Question: Why does my SiC diode look so lossy in a transient simulation?

I am simulating a reverse-biased SiC power diode. For small signals my model diode is a depletion capacitance C = 100 pF in series with an assumed resistance R = 0.5 Ω, with no leakage. I add a small sine wave at f = 10 MHz to the bias and integrate with backward Euler at a fixed step Δt = 1 ns, which is 100 steps per period. After the start-up has died out, I divide the Fourier coefficient of the current by that of the voltage and get

Y_run = (0.21701 + j 6.2778) mS.

That is a loss tangent of 0.0346, but I expected 2πfRC = 0.00314. Is the excess dielectric loss in the SiC, or extra series resistance that I should add to my circuit model?

Answer

Neither: the time step produces it.

I write ω = 2πf, θ = ωΔt and v(t) = Re[V exp(jωt)], with j² = −1 and the current counted into the device. The admittance is Y = I/V = G + jB and the impedance is Z = 1/Y. The mean absorbed power is then ½G|V|², and the loss tangent is tan δ = G/B = Re Z/(−Im Z).

A wrong attempt (its conclusion is false)

(W1) Take the ratio from the run to be the diode's admittance at the drive frequency: Y_run = Y(jω).

(W2) Invert it and match it to a series circuit, 1/Y_run = R_fit + 1/(jωC_fit). This gives R_fit = 5.50 Ω and C_fit = 100.03 pF.

(W3) Subtract the known R. The remainder is either an extra resistance of 5 Ω or a lossy dielectric with tan δ_d = ωC_fit(R_fit − R) = 0.0314.

(W4) Decide by changing the frequency. At 5 MHz and 20 MHz, tan δ_d becomes 0.0157 and 0.0629, while R_fit is 5.50 Ω and 5.50 Ω. A constant resistance fits all three runs, and a constant dielectric loss tangent does not.

Wrong answer: "The diode has a hidden series resistance of 5 Ω, for a total of 5.50 Ω."

The symptom

Keep the diode and the frequency fixed, and change the step:

Δt = 1.00 ns gives R_fit = 5.50 Ω
Δt = 0.500 ns gives R_fit = 3 Ω
Δt = 0.250 ns gives R_fit = 1.75 Ω

Each halving of the step halves the excess over R. The diode's equations do not contain Δt, so the excess cannot be a property of the diode.

Now set R = 0 at the original step. The run still gives a loss tangent of 0.0314. Yet an ideal capacitor's energy ½Cv² returns to its starting value after each period, so it absorbs no mean power.

The faulty line

The fault is (W1). Lines (W2) to (W4) are correct algebra applied to a false premise. For a capacitor, backward Euler sets

iₙ = C(vₙ − vₙ₋₁)/Δt

at the time tₙ = nΔt. This is the mean current over an interval centred on tₙ − Δt/2, but it is paired with the voltage at tₙ. The current is thus delayed by half a step and acquires a component in phase with the voltage. Line (W1) attributes that component to the device.

The mended derivation

After discretisation in space and linearisation about a DC operating point, write the device equations as

M dx/dt + Kx = bv,   i = cᵀx.   (1)

The vector x holds the small deviations of the unknowns, including the terminal current. The matrices M and K and the vectors b and c are real and constant. An equation without a time derivative, such as Poisson's, has a zero row in M. Inputs proportional to exp(st) give

Y(s) = cᵀ(sM + K)⁻¹b,   (2)

provided sM + K is invertible. The physical admittance is Y(jω).

Assume that the step is uniform with 0 < θ < π, that the start-up has decayed, and that current and voltage are sampled at the same times. Assume also that each time derivative, including the one in the displacement current, is replaced by the same backward difference:

M(xₙ − xₙ₋₁)/Δt + Kxₙ = bvₙ.

Insert vₙ = V exp(jnθ) and xₙ = X exp(jnθ), with real parts understood. Since xₙ₋₁ = exp(−jθ)xₙ, the common factor exp(jnθ) cancels and leaves (s_BE M + K)X = bV. Comparison with (2) gives

Y_run = Y(s_BE),   s_BE = [1 − exp(−jωΔt)]/Δt.   (3)

This replaces (W1), and no expansion in Δt was needed. The run returns the right function at the wrong complex frequency. Two equivalent forms show how the frequency is warped:

s_BE = (1 − cos θ + j sin θ)/Δt = jω · [sin(θ/2)/(θ/2)] · exp(−jθ/2).

The magnitude shrinks by the factor sin(θ/2)/(θ/2), and the point is rotated by θ/2 from the imaginary axis into the right half-plane.

For a pure capacitor Y(s) = sC, so (3) gives a false conductance and a false loss tangent:

G_num = C(1 − cos θ)/Δt = (ω²CΔt/2)(1 − θ²/12 + …),
B_num = C sin θ/Δt,
tan δ_num = tan(θ/2) = (ωΔt/2)(1 + θ²/12 + …).   (4)

An energy balance confirms G_num. The work assigned to one step is

vₙiₙΔt = ½C(vₙ² − vₙ₋₁²) + ½C(vₙ − vₙ₋₁)².

Over a period containing a whole number of steps, the first term sums to zero. The second is a square, and (vₙ − vₙ₋₁)² averages to 2|V|² sin²(θ/2). The mean power is therefore C|V|² sin²(θ/2)/Δt, which equals ½G_num|V|².

For your diode Z(s) = R + 1/(sC). Using 1/[1 − exp(−jθ)] = ½ − (j/2) cot(θ/2), we get

Z_run = R + Δt/(2C) − j[Δt/(2C)] cot(θ/2),   (5)

and hence

R_fit = R + Δt/(2C),   C_fit = C tan(θ/2)/(θ/2).   (6)

The false resistance Δt/(2C) is proportional to the step, which explains the symptom. It is also independent of frequency, which explains why the sweep in (W4) mistook it for a real resistor.

The fitted resistance R_fit is compared with its two parts, the model's R = 0.5 Ω and the false Δt/(2C), as the step varies at fixed C = 100 pF and f = 10 MHz. The parts are equal at Δt = 2RC = 100 ps: well below this step R_fit levels off at R, and well above it R_fit follows the false resistance. Your step of 1000 ps lies on the upper branch, where the time step supplies 91 % of the fitted value.

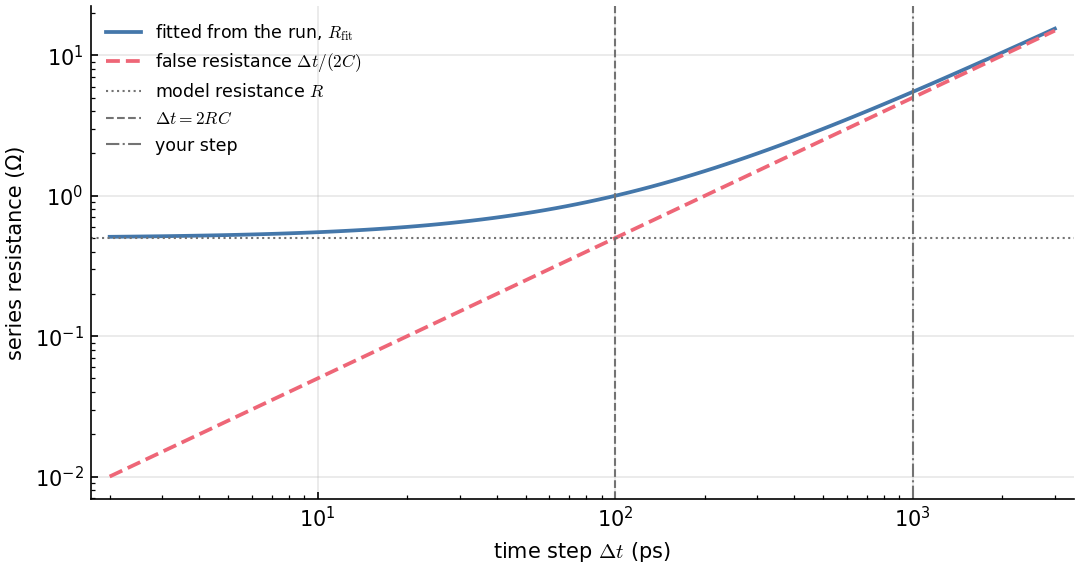

The size of the error

In your run θ = 0.0628, so the half-step delay is a phase of 1.80°. For the capacitance alone, (4) gives G_num = 0.1973 mS and tan δ_num = 0.03143. The leading terms ω²CΔt/2 and ωΔt/2 give 0.1974 mS and 0.03142. The false series resistance is 5 Ω.

With the assumed R included, the model diode and the run compare as follows:

Series resistance: model 0.5 Ω, run 5.50 Ω
Conductance: model 0.0197 mS, run 0.217 mS
Loss tangent: model 0.00314, run 0.0346
Series capacitance: model 100 pF, run 100.03 pF

At a given voltage amplitude the run overstates the absorbed power by a factor of 11.0, although the capacitance is off by just 0.033 %.

By (6), the relative error in the resistance is Δt/(2RC). It compares the step with the time constant RC = 50 ps, and the drive period does not enter. Keeping it below η = 1 % requires Δt < 2ηRC = 1 ps, or more than 1.00 × 10⁵ steps per period.

For this series model you can instead keep your step and solve (5) for the true parameters:

R = Re Z_run + Im Z_run · tan(θ/2),
C = −Δt/[2 tan(θ/2) · Im Z_run].

Your run then yields R = 0.500 Ω and C = 100.0 pF. The corrected loss tangent is ωRC = 0.00314, the value you expected, with nothing left over for dielectric loss or hidden resistance.